\section*{Barrier of a multi-junction trap or pump: the assumption of no capacitance to ground}

\subsection*{Statement}

A chain of $N$ equal tunnel junctions, each of capacitance $C$ and tunnel resistance $R$, joins two leads held at zero potential. The islands are numbered $k=1,\dots,N-1$. They are normal metal with continuous level spectra, carry no offset charge, and exchange electrons by orthodox sequential tunnelling. Here $e>0$, and energies are counted from the chain without extra electrons.

If the islands have no capacitance to anything but their neighbours, one extra electron on island $k$ costs
\begin{equation}
E_k^{(0)}=\frac{e^2}{2C}\,\frac{k(N-k)}{N}.
\end{equation}
The maximum over $k$ is $Ne^2/8C$ for even $N$ and $(N^2-1)e^2/8NC$ for odd $N$.

If each island also has a capacitance $C_0$ to gates and ground, the cost becomes
\begin{equation}
E_k=E_k^{(0)}\left[1-\frac{2k(N-k)+1}{6}\,\frac{C_0}{C}+O\!\left(\frac{C_0^2}{C^2}\right)\right].
\end{equation}
The barrier is lowered, and thermal leakage grows through the factor $\exp(-E_k/k_BT)$.

Another error of a pump is a missed tunnelling event. At zero temperature, an energy gain ramped as $\Delta E=at$ for a time $\tau$ is missed with probability
\begin{equation}
P_{\mathrm{miss}}=\exp\!\left(-\frac{a\tau^2}{2e^2R}\right).
\end{equation}
For prescribed $a$ and $\tau$ this contains no capacitance, so the assumption $C_0=0$ does not touch it.

\subsection*{Where the assumption enters}

Let $\phi_j$ be the island potentials, with $\phi_0=\phi_N=0$, and let the gates be represented by grounded electrodes. The charge on island $j$ is
\begin{equation}
q_j=C(2\phi_j-\phi_{j-1}-\phi_{j+1})+C_0\phi_j .
\end{equation}
In matrix form $q=(CL+C_0\mathbf 1)\phi$, where $L$ has 2 on the diagonal and $-1$ beside it. The grounded leads do no work, so the energy is $\tfrac12 q^{T}\phi$. With $q_j=-e\,\delta_{jk}$,
\begin{equation}
E_k=\frac{e^2}{2C}\left[(L+x\mathbf 1)^{-1}\right]_{kk},\qquad x=\frac{C_0}{C}.
\end{equation}
The assumption is the step $x=0$. The potential is then linear in $j$ on either side of the charged island, which gives
\begin{equation}
(L^{-1})_{jk}=\frac{\min(j,k)\,[N-\max(j,k)]}{N}.
\end{equation}
This vanishes at both leads, and its slope drops by $(N-k)/N+k/N=1$ at $j=k$, as required. Its diagonal is $k(N-k)/N$.

\subsection*{Proof of the correction}

To first order $(L+x\mathbf 1)^{-1}=L^{-1}-xL^{-2}$. Since $L$ is symmetric,
\begin{equation}
(L^{-2})_{kk}=\sum_{j=1}^{k}\frac{j^2(N-k)^2}{N^2}+\sum_{j=k+1}^{N-1}\frac{k^2(N-j)^2}{N^2}
=\frac{k(N-k)\,[2k(N-k)+1]}{6N}.
\end{equation}
Division by $k(N-k)/N$ gives the stated bracket.

The matrix $L$ is positive definite, because $\phi^{T}L\phi$ is the sum of the squared junction voltages. Hence $[(L+x\mathbf 1)^{-1}]_{kk}$ has a negative first and a positive second derivative for $x\ge0$. For $x>0$ the full barrier therefore lies below $E_k^{(0)}$ and above the first-order value.

\subsection*{Proof of the missed-event formula}

At zero temperature the orthodox rate is $\Delta E/e^2R$ for $\Delta E>0$, and the reverse rate is zero. The probability of no event obeys $\dot P=-(at/e^2R)P$ with $P(0)=1$, which integrates to the stated result. If $a\tau=g\,e^2/C$ and $\tau=s/f$ with fixed numbers $g$ and $s$ and pump frequency $f$, it reads $\exp(-gs/2RCf)$.

\subsection*{Size in a five-junction normal-metal pump at 100 mK}

The pump is a model whose islands and leads are normal metal at this temperature, with assumed capacitances $C=$ 0.3 fF and $C_0=$ 0.01 fF. For $N=5$ the top of the barrier is at $k=2$ and $k=3$, which are equal by mirror symmetry. The bracket becomes $1-13C_0/6C$.

The orthodox rate $\Delta E/\{e^2R[1-\exp(-\Delta E/k_BT)]\}$ tends to $k_BT/e^2R$ as $\Delta E\to0$. In equilibrium, a single electron thus crosses from island 2 to island 3 at the rate
\begin{equation}
\nu=p_0\,\frac{k_BT}{e^2R}\,\exp\!\left(-\frac{E_2}{k_BT}\right),
\end{equation}
where $p_0$ is the probability of the chain without extra electrons. An electron that traverses the chain alone from left to right must make this crossing, so $\nu$ bounds that leakage.

\begin{center}
\begin{tabular}{lccc}
 & $E_2$ (meV) & $E_2/k_BT$ & $\nu/p_0$ relative to $C_0=0$\\
$C_0=0$ & 0.320 & 37.2 & 1\\
first order & 0.297 & 34.5 & 14.7\\
full inverse & 0.299 & 34.7 & 11.9
\end{tabular}
\end{center}

The first-order correction lowers the barrier by 7.22\%, and the full inverse by 6.66\%. Because the barrier is many times $k_BT$, either reduction raises $\nu/p_0$ more than tenfold.

The barrier $E_2$ of the five-junction chain is plotted against $C_0$ at fixed $C=$ 0.3 fF, from the full inverse, to first order and under the assumption $C_0=0$. At the marked value, $C_0=$ 0.01 fF, the first-order line is still close to the full inverse. For larger $C_0$ it falls increasingly below the full barrier, which itself moves further and further below the value for $C_0=0$.

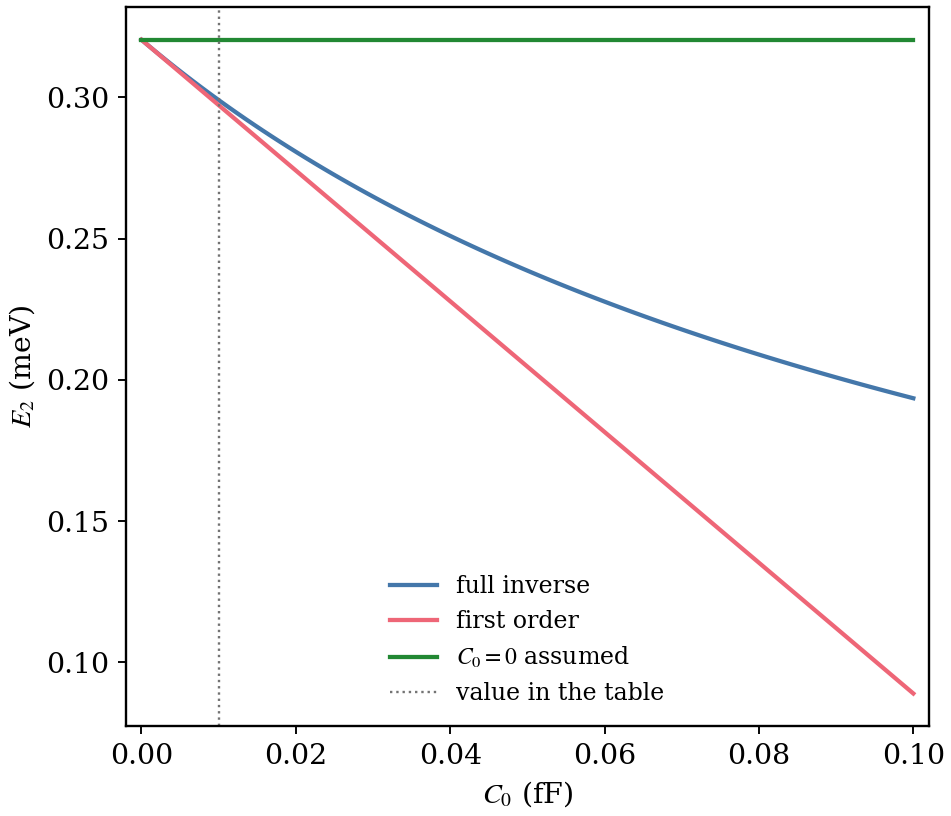

